# Largest charge surviving separation from a grounded plate: the assumption of an ideally grounded backing

## Statement

A polymer film of thickness $t$ and relative permittivity $\varepsilon_r$ has a conducting backing. Its free face carries charge $\sigma\ge 0$ per area and is separated from a grounded plate in a gas with breakdown voltage $V_b(d)$ at gap $d$. If the backing stays at zero potential, the surviving charge obeys

$$\sigma\le\sigma_0=\min_d\ \varepsilon_0V_b(d)\left(\frac{\varepsilon_r}{t}+\frac1d\right).$$

Now let the backing be earthed through a resistance $R$, and let a tape of width $w$ be peeled steadily at speed $v$. The bound becomes

$$\sigma\le(1-k)\,\sigma_0,\qquad k=\frac{\varepsilon_0\varepsilon_r}{t}\,R\,w\,v,\qquad 0\le k<1 .$$

The first correction is $-k\sigma_0$, and under the premises below no higher terms follow it. For the model tape treated here it lowers the bound by 5.3 %.

## Premises

- Potentials are measured from the plate, which is at earth potential. For negative charge, all signs reverse.
- The gap varies slowly along the tape, so each strip acts as a parallel-plate arrangement.
- Charge leaves the film face through gap discharges alone. These keep the gap voltage from exceeding $V_b(d)$.
- The peel front keeps its shape, and the backing potential $U$ is constant in time.
- Far behind the front, the film face sees no conductor except its own backing. The outer side of the backing carries no charge.

## Where the assumption enters

Let $V$ be the potential of the film face and $C=\varepsilon_0\varepsilon_r/t$ the film capacitance per area. Gauss's law at the face gives

$$\sigma=C\,(V-U)+\frac{\varepsilon_0}{d}V
\quad\Longrightarrow\quad
V=\frac{\sigma+CU}{C+\varepsilon_0/d}.$$

The ideal earth enters here, as $U=0$. Without it, the condition $V\le V_b(d)$ reads

$$\sigma+CU\le\varepsilon_0V_b(d)\left(\frac{\varepsilon_r}{t}+\frac1d\right).$$

Discharges lower $\sigma$ as the gap opens, so the final charge must satisfy this condition at every gap passed. Hence

$$\sigma+CU\le\sigma_0 .$$

The term $CU$ does not depend on $d$, so the critical gap is the same as for $U=0$.

## Derivation of the correction

Where the tape is still attached, $V=0$ and the backing carries $+CU$ per area. Far behind the front it carries $-\sigma$ per area. Peeling converts an area $wv$ per unit time from the first state to the second, while the charge stored in the front region stays constant. The backing therefore sends to earth the current

$$I=wv\,(\sigma+CU).$$

With $U=RI$ and $k=CRwv<1$,

$$CU=\frac{k\,\sigma}{1-k},\qquad \sigma+CU=\frac{\sigma}{1-k}.$$

Inserting this into $\sigma+CU\le\sigma_0$ gives $\sigma\le(1-k)\sigma_0$. At equality, $U=Rwv\,\sigma_0$.

## The ideal bound for a Paschen gas

Take Paschen's law with coefficients $A$ and $B$, pressure $p$ and secondary-emission coefficient $\gamma$:

$$V_b(d)=\frac{Bpd}{\ln(Apd/\Lambda)},\qquad \Lambda=\ln\left(1+\frac1\gamma\right),\qquad d>\frac{\Lambda}{Ap}.$$

At smaller gaps this model has no breakdown. With $x=Apd/\Lambda$ and $b=\varepsilon_r\Lambda/(Apt)$, the function to be minimised is

$$\varepsilon_0Bp\,\frac{1+bx}{\ln x}.$$

Its derivative has the sign of $\ln x-1-1/(bx)$. This expression increases with $x$ and has one zero, which is therefore the minimum. Setting $y=1/(bx)$ turns the zero condition into $ye^y=1/(eb)$, where $e$ is Euler's number. With the principal Lambert function $W$,

$$y=W\left(\frac1{eb}\right),\qquad d_*=\frac{t}{\varepsilon_r\,y},\qquad \sigma_0=\frac{\varepsilon_0Bp}{y}.$$

## Size for a peeled tape

The model tape is 50 µm thick and 10 cm wide, with an assumed $\varepsilon_r=$ 3. It is peeled at 1 m/s, and its backing is earthed through 10⁶ Ω. The air is represented by a model gas at 10⁵ Pa with assumed coefficients $A=$ 11 Pa⁻¹ m⁻¹, $B=$ 270 V Pa⁻¹ m⁻¹ and $\gamma=$ 0.01.

| Quantity | Value |
|---|---|
| Critical gap $d_*$ | 23.3 µm |
| Bound with ideal earth, $\sigma_0$ | 3.34 × 10⁻⁴ C/m² |
| Backing potential $U$ at the bound | 33.4 V |
| Relative correction $-k$ | −5.3 % |
| Corrected bound $(1-k)\sigma_0$ | 3.17 × 10⁻⁴ C/m² |

The percentage does not depend on the gas coefficients, because $k$ contains none of them. It is proportional to resistance, width and speed. To keep the reduction at or below a chosen fraction $q<1$, the earthing resistance must satisfy

$$R\le\frac{q\,t}{\varepsilon_0\varepsilon_r\,w\,v}.$$

For $q=1/100$, the model tape requires $R\le$ 1.88 × 10⁵ Ω.

How large may the earthing resistance be before the ideal bound $\sigma_0$ noticeably overstates the surviving charge? The plot shows the corrected bound $(1-k)\sigma_0$ against $R$ for the model tape and gas, with the thickness held at 50 µm, the width at 10 cm and the speed at 1 m/s. Up to the marked resistance, where $k=1/100$, the curve nearly coincides with the ideal bound; at much larger $R$ it drops steeply towards zero as $k$ approaches 1.

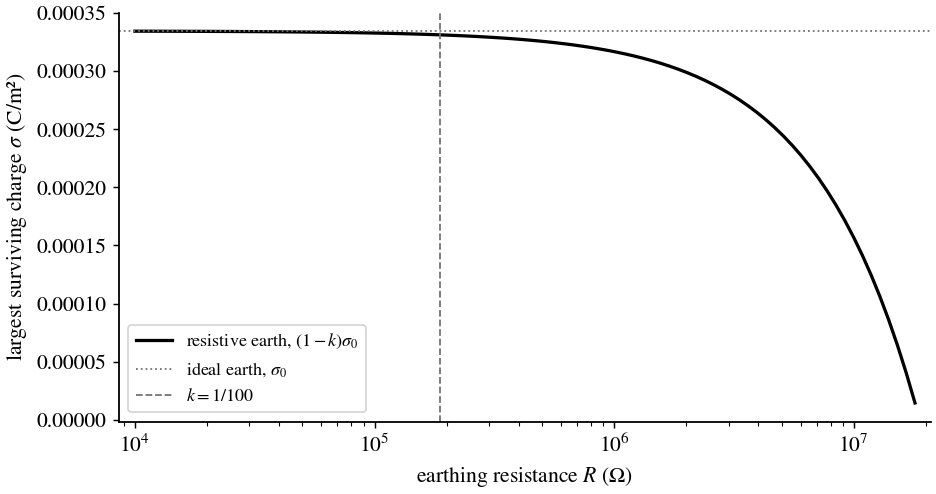

